# Leakage through a purge curtain above a moving substrate

## Set-up and result

A substrate travels from a trimethylgallium (TMGa) zone to an ammonia zone. Hydrogen separates the zones in a flat gap of height $h$ above the substrate.

- $x$ runs along the substrate motion. The TMGa zone ends at $x=0$, and hydrogen enters through a slot at $x=L$.
- $z$ runs from the substrate ($z=0$) to the fixed ceiling ($z=h$), with $\zeta=z/h$.
- The substrate moves at $+U$. Between slot and TMGa zone the pressure gradient drives hydrogen towards $-x$ with mean speed $u$. This $u$ is the pressure-driven part alone, without the gas dragged by the substrate.
- $c(x,z)$ is the TMGa concentration, $D$ its diffusivity in hydrogen, $\langle\cdot\rangle=\int_0^1\cdot\,d\zeta$ the mean over height, and $C=\langle c\rangle$.

Common premises: steady, laminar, parallel, incompressible flow; uniform $D$; dilute TMGa; no reaction, adsorption or desorption inside the curtain.

**Velocity.** With uniform viscosity and pressure gradient the velocity $w$ is quadratic in $\zeta$. The no-slip values are $w=U$ at $\zeta=0$ and $w=0$ at $\zeta=1$. Hence

$$w(\zeta)=U(1-\zeta)-6u\,\zeta(1-\zeta). \tag{1}$$

Since $\langle 1-\zeta\rangle=1/2$ and $\langle\zeta(1-\zeta)\rangle=1/6$,

$$\langle w\rangle=\frac U2-u\equiv -v,\qquad v=u-\frac U2. \tag{2}$$

**Result.** In the limit $h\to0$ at fixed $u,U,D,L$, with $v>0$ and no net TMGa flux through the curtain,

$$\boxed{\;\frac{C(L)}{C(0)}=\exp\!\left[-\frac{(u-U/2)\,L}{D}\right]\;} \tag{3}$$

If TMGa is collected beyond $x=L$, there is a net flux, and (3) becomes an upper bound on $C(L)/C(0)$. The leak then falls exponentially with $L$ if and only if $u>U/2$. Both statements are derived below, after the two routes to (3).

## Derivation A: modes of the transport equation

**Step 1. Local balance.** Convection balances diffusion, and the walls pass no TMGa:

$$w\,\frac{\partial c}{\partial x}=D\left(\frac{\partial^2c}{\partial x^2}+\frac{\partial^2c}{\partial z^2}\right),\qquad \frac{\partial c}{\partial z}=0\ \text{ at } z=0,h. \tag{4}$$

Insert $c=e^{-kx}\varphi(\zeta)$. With primes for $d/d\zeta$,

$$\varphi''+h^2\left(k^2+\frac{k\,w}{D}\right)\varphi=0,\qquad \varphi'(0)=\varphi'(1)=0. \tag{5}$$

**Step 2. Solvability.** Integrate (5) over height. The term $\langle\varphi''\rangle=\varphi'(1)-\varphi'(0)$ vanishes, so

$$k\left(Dk\langle\varphi\rangle+\langle w\varphi\rangle\right)=0. \tag{6}$$

The net flux per unit cross-section is $J=\langle wc\rangle-D\,dC/dx$. For one mode it equals $e^{-kx}(\langle w\varphi\rangle+Dk\langle\varphi\rangle)$. By (6), each mode with $k\neq0$ carries zero net flux.

**Step 3. Thin gap.** Keep $k$ bounded as $h\to0$. Then (5) reduces to $\varphi''=0$ with flat ends, so $\varphi\to1$. Equation (6) becomes

$$k(Dk-v)=0\quad\Rightarrow\quad k=0\ \text{ or }\ k=\frac vD. \tag{7}$$

If $kh$ stays finite and non-zero instead, (5) tends to $\varphi''+(kh)^2\varphi=0$. This gives $kh\to\pm n\pi$ and $\varphi\to\cos n\pi\zeta$ with $n=1,2,\dots$ These modes are end layers. Their thickness shrinks in proportion to $h$, and their height mean is zero at leading order.

**Step 4. Flux condition.** Outside the end layers

$$C(x)=A+B\,e^{-vx/D},\qquad J=-vA. \tag{8}$$

Zero net flux requires $A=0$. Then $C(x)=C(0)\,e^{-vx/D}$, and $x=L$ gives (3). ∎

**Step 5. First correction in $h$.** Write $\tilde w=w+v$ for the deviation from the mean velocity. Normalise $\langle\varphi\rangle=1$ and set $\varphi=1+h^2\varphi_1+\dots$, $k=v/D+h^2k_1+\dots$ At order $h^2$, (5) gives

$$\varphi_1''=-\frac{v}{D^2}\,\tilde w .$$

Let $\chi''=-\tilde w$ with $\chi'(0)=\chi'(1)=0$ and $\langle\chi\rangle=0$. Then $\varphi_1=v\chi/D^2$. At order $h^2$, (6) gives $Dk_1=-\langle\tilde w\varphi_1\rangle$. Integration by parts yields $\langle\tilde w\chi\rangle=\langle\chi'^2\rangle$, so

$$k=\frac vD(1-\delta)+O(h^4),\qquad \delta=\frac{h^2}{D^2}\langle\chi'^2\rangle. \tag{9}$$

From (1), $\tilde w=U(\tfrac12-\zeta)+u(1-6\zeta+6\zeta^2)$. One integration gives

$$-\chi'=\zeta(1-\zeta)\left[\frac U2+u(1-2\zeta)\right].$$

In the square, the cross term is odd about $\zeta=1/2$ and integrates to zero. The other two terms need $\langle\zeta^2(1-\zeta)^2\rangle=1/30$ and $\langle\zeta^2(1-\zeta)^2(1-2\zeta)^2\rangle=1/210$. Therefore

$$\delta=\frac{h^2}{D^2}\left(\frac{U^2}{120}+\frac{u^2}{210}\right). \tag{10}$$

For the decaying mode alone, without end layers, the corrected attenuation is (3) multiplied by $e^{\delta vL/D}$. Vertical diffusion is fast enough for this mode to follow (3) when $\delta\ll1$ and $\delta vL/D\ll1$.

## Derivation B: molecular paths and a sum over ages

**Step 1. One molecule.** Let a TMGa molecule start at $x=0$ with its height uniformly distributed over the gap. Its height $Z(t)$ diffuses between reflecting walls. Its position along the gap is

$$X(t)=Y(t)+\sqrt{2D}\,B(t),\qquad Y(t)=\int_0^t w(Z(s))\,ds, \tag{11}$$

where $B$ is standard Brownian motion, with variance $t$, independent of $Z$.

A uniform height distribution stays uniform under diffusion with reflecting walls. Thus the mean of $w(Z(s))$ is $-v$ at every time $s$, and the mean of $Y(t)$ is $-vt$.

**Step 2. Spread of the drift.** The probability density for $\zeta'$ after time $t$, starting from $\zeta$, is

$$1+2\sum_{n\ge1}\cos n\pi\zeta\,\cos n\pi\zeta'\,e^{-\lambda_nt},\qquad \lambda_n=\frac{n^2\pi^2D}{h^2}.$$

Define $W_n=\langle\tilde w\sqrt2\cos n\pi\zeta\rangle$. The covariance of the velocities at times $s$ and $s'$ is $\sum_nW_n^2e^{-\lambda_n|s-s'|}$. Each exponential has the double integral

$$\int_0^t\!\!\int_0^t e^{-\lambda|s-s'|}\,ds\,ds'=\frac{2t}{\lambda}-\frac{2(1-e^{-\lambda t})}{\lambda^2}\le\frac{2t}{\lambda}. \tag{12}$$

Hence

$$\operatorname{Var}Y(t)\le\frac{2t\,h^2}{D}\sum_{n\ge1}\frac{W_n^2}{n^2\pi^2}\ \longrightarrow\ 0\qquad(h\to0). \tag{13}$$

At each fixed age $t$, the drift $Y(t)$ converges in mean square to $-vt$. The density of $X(t)$ is the average over $Y$ of a Gaussian of variance $2Dt$ centred at $Y$. It therefore converges to

$$g(x,t)=\frac{1}{\sqrt{4\pi Dt}}\exp\!\left[-\frac{(x+vt)^2}{4Dt}\right]. \tag{14}$$

**Step 3. Sum over ages.** Release $q$ molecules per unit cross-section and unit time at $x=0$, in a gap that continues in both directions. The steady concentration is the sum over all ages:

$$C(x)=q\int_0^\infty g(x,t)\,dt. \tag{15}$$

Expanding the square in (14) gives, for $x>0$ and $v>0$,

$$C(x)=\frac{q\,e^{-vx/2D}}{\sqrt{4\pi D}}\int_0^\infty t^{-1/2}e^{-a/t-bt}\,dt,\qquad a=\frac{x^2}{4D},\quad b=\frac{v^2}{4D}.$$

**Step 4. The integral.** Put $t=s^2$ and complete the square:

$$\int_0^\infty t^{-1/2}e^{-a/t-bt}\,dt=2e^{-2\sqrt{ab}}\int_0^\infty e^{-(\sqrt b\,s-\sqrt a/s)^2}\,ds.$$

Let $y=\sqrt b\,s-\sqrt a/s$, which runs from $-\infty$ to $\infty$. Solving for $s$ and differentiating,

$$ds=\frac{1}{2\sqrt b}\left(1+\frac{y}{\sqrt{y^2+4\sqrt{ab}}}\right)dy.$$

The second term is odd in $y$ and drops out against $e^{-y^2}$. The integral over $s$ is $\sqrt\pi/(2\sqrt b)$, so the integral over $t$ is $\sqrt{\pi/b}\,e^{-2\sqrt{ab}}$. Here $2\sqrt{ab}=vx/2D$ and $\sqrt{\pi/b}=2\sqrt{\pi D}/v$. Thus

$$C(x)=\frac qv\,e^{-vx/D}\qquad(x>0,\ v>0). \tag{16}$$

As $x\to0$, $C\to q/v$. The ratio $C(L)/C(0)$ is (3). Direct substitution also gives $J=-vC-D\,dC/dx=0$ for $x>0$, the flux condition of (3). ∎

**Step 5. The other signs of $v$.** For $v<0$ the same integral has $\sqrt b=|v|/\sqrt{4D}$. The prefactor $e^{|v|x/2D}$ cancels $e^{-|v|x/2D}$, leaving $C=q/|v|$ at every $x>0$. The molecules drift through and there is no attenuation. For $v=0$ the integrand of (15) falls as $t^{-1/2}$ at large age and the integral diverges: the unbounded gap has no steady state.

## What each route assumes

Both routes use the common premises and the limit $h\to0$ at fixed $u,U,D$. In this limit the velocity profile enters through its mean alone.

| | Route A | Route B |
|---|---|---|
| Starting point | local steady balance (4) | independent molecular paths (11) |
| Fast vertical diffusion | $\varphi\to1$ for bounded $k$ | drift variance (13) tends to zero |
| Order of limits | $h\to0$ in the steady equation | $h\to0$ at fixed age, then the sum over ages |
| Entrance | prescribed mean $C(0)$ | steady release, uniform over height |
| Far end | zero net flux imposed at $x=L$ | gap continues; zero net flux follows for $v>0$ |

Route A needs bounded end-layer amplitudes, so that these layers leave $C$ unchanged at leading order. Route B needs linearity, so that the contributions of different ages add.

## From attenuation to leakage

**Collection beyond the slot.** Let the region beyond $x=L$ remove TMGa at the rate $J=K\,C(L)$, where $K\ge0$ has the unit of a speed. From (8), $A=-J/v$. With $C(0)=C_0$,

$$C(x)=-\frac Jv+\left(C_0+\frac Jv\right)e^{-vx/D}.$$

Write $\theta=e^{-vL/D}$ and apply $J=KC(L)$:

$$\frac{C(L)}{C_0}=\frac{\theta}{1+(K/v)(1-\theta)},\qquad \frac{J}{C_0}=\frac{K\,\theta}{1+(K/v)(1-\theta)}. \tag{17}$$

For $v>0$ the denominator is at least 1, so $C(L)/C_0\le\theta$. Equality holds for $K=0$, the case of (3).

**Perfect sink.** If TMGa is consumed at once at $x=L$, then $K\to\infty$ and

$$\frac{J}{C_0}=\frac{v}{e^{vL/D}-1}. \tag{18}$$

**Threshold.** For any fixed $K>0$, (17) gives these limits at large $L$:

- $v>0$: $J$ falls as $e^{-vL/D}$.
- $v=0$: $J/C_0=KD/(D+KL)$, which falls as $D/L$.
- $v<0$: $J/C_0\to|v|$, which does not fall to zero.

Exponential exclusion therefore requires $u>U/2$. At $u=U/2$ a curtain of finite length leaks by diffusion.

**Forward-moving gas.** Equation (1) factors as $w=(1-\zeta)(U-6u\zeta)$. For $u>U/6$, gas below $\zeta=U/6u$ moves with the substrate. At the threshold $u=U/2$ this layer fills one third of the gap. Exclusion does not require the layer to vanish: vertical diffusion carries its molecules into the returning hydrogen.

**The ammonia side.** Let hydrogen also flow from the slot towards the ammonia zone, with pressure-driven mean speed $u_2$ over a length $L_2$. Ammonia must penetrate towards $-x$. Reversing the axis replaces $U$ by $-U$ in (3), so with ammonia diffusivity $D_2$ and zero net ammonia flux,

$$\text{ammonia attenuation}=\exp\!\left[-\frac{(u_2+U/2)L_2}{D_2}\right].$$

Substrate drag assists this arm and opposes the TMGa arm.

## Numbers for a model curtain

Take $U=$ 0.2 m/s, $u=$ 0.3 m/s, $L=$ 10 mm and $h=$ 0.5 mm. The TMGa diffusivity is an assumed model parameter, $D=$ 2 cm²/s.

1. Net opposing speed: $v=$ 0.200 m/s.
2. Exponent: $vL/D=$ 10.
3. Attenuation from (3): 4.54 × 10⁻⁵.
4. Correction from (10): $\delta=$ 0.00476. The attenuation of the decaying mode alone becomes 4.76 × 10⁻⁵.

As a check on (9), expand $\varphi$ in (5) in $1$, $\sqrt2\cos\pi\zeta$ and $\sqrt2\cos2\pi\zeta$, and project (5) on the same three functions. The vanishing determinant gives $kh=$ 0.4976; equation (9) gives 0.4976.

The leak into a perfect sink, from (18) and its limit at $v=0$, is:

| $u$ (m/s) | $v$ (m/s) | $J/C_0$ (m/s) |
|---|---|---|
| 0.05 | −0.0500 | 0.0545 |
| 0.100 | 0 | 0.0200 |
| 0.3 | 0.200 | 9.08 × 10⁻⁶ |

Multiplying $J$ by $h$ gives the leak per unit width of curtain.

Lengthening the curtain from 5 mm to 20 mm hardly changes the leak well below $u=U/2$, but lowers it by orders of magnitude well above. The figure shows $J/C_0$ from (18) against $u$ for three curtain lengths, with $U=$ 0.2 m/s and $D=$ 2 cm²/s held fixed. The vertical line marks the threshold $u=U/2$.

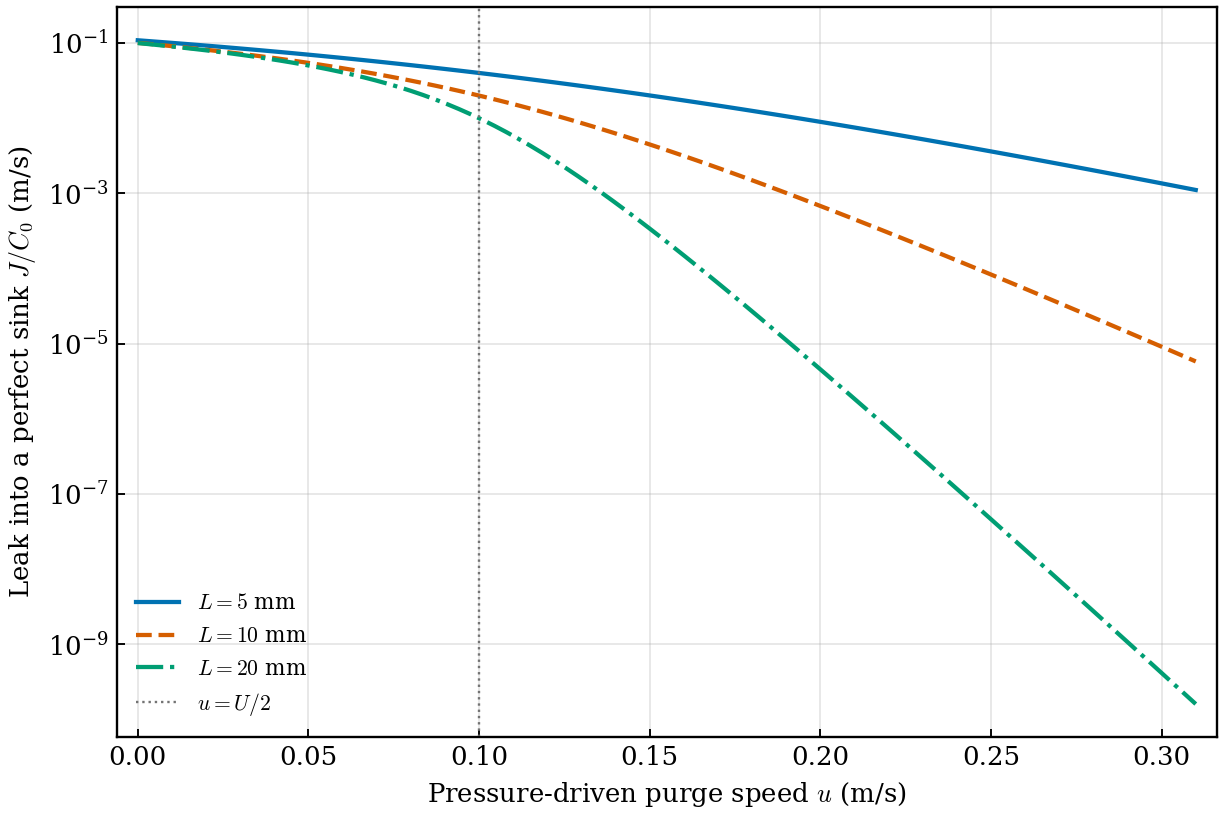

## Two exercises

**1.** Find the purge speed that gives an attenuation $\theta=$ 10⁻⁶ in the same model curtain at zero net flux.

*Solution.* Invert (3):

$$u=\frac U2+\frac DL\ln\frac1\theta .$$

This gives $u=$ 0.376 m/s. The first term cancels the substrate drag; the second sets the attenuation.

**2.** The ammonia arm has the same height $h$ and $u_2=u$. Treat it as long and chemically inert towards TMGa, and neglect the slot width. Find the TMGa leak.

*Solution.* Beyond the slot the mean gas velocity is $u+U/2$ towards $+x$. The modes there are a constant and $e^{(u+U/2)x/D}$. A bounded solution keeps the constant, so $J=(u+U/2)\,C(L)$ and $K=u+U/2=$ 0.400 m/s. Equation (17) gives $C(L)/C_0=$ 1.51 × 10⁻⁵ and $J/C_0=$ 6.05 × 10⁻⁶ m/s. The leak is smaller than into a perfect sink, because the finite $K$ leaves a non-zero concentration at the slot.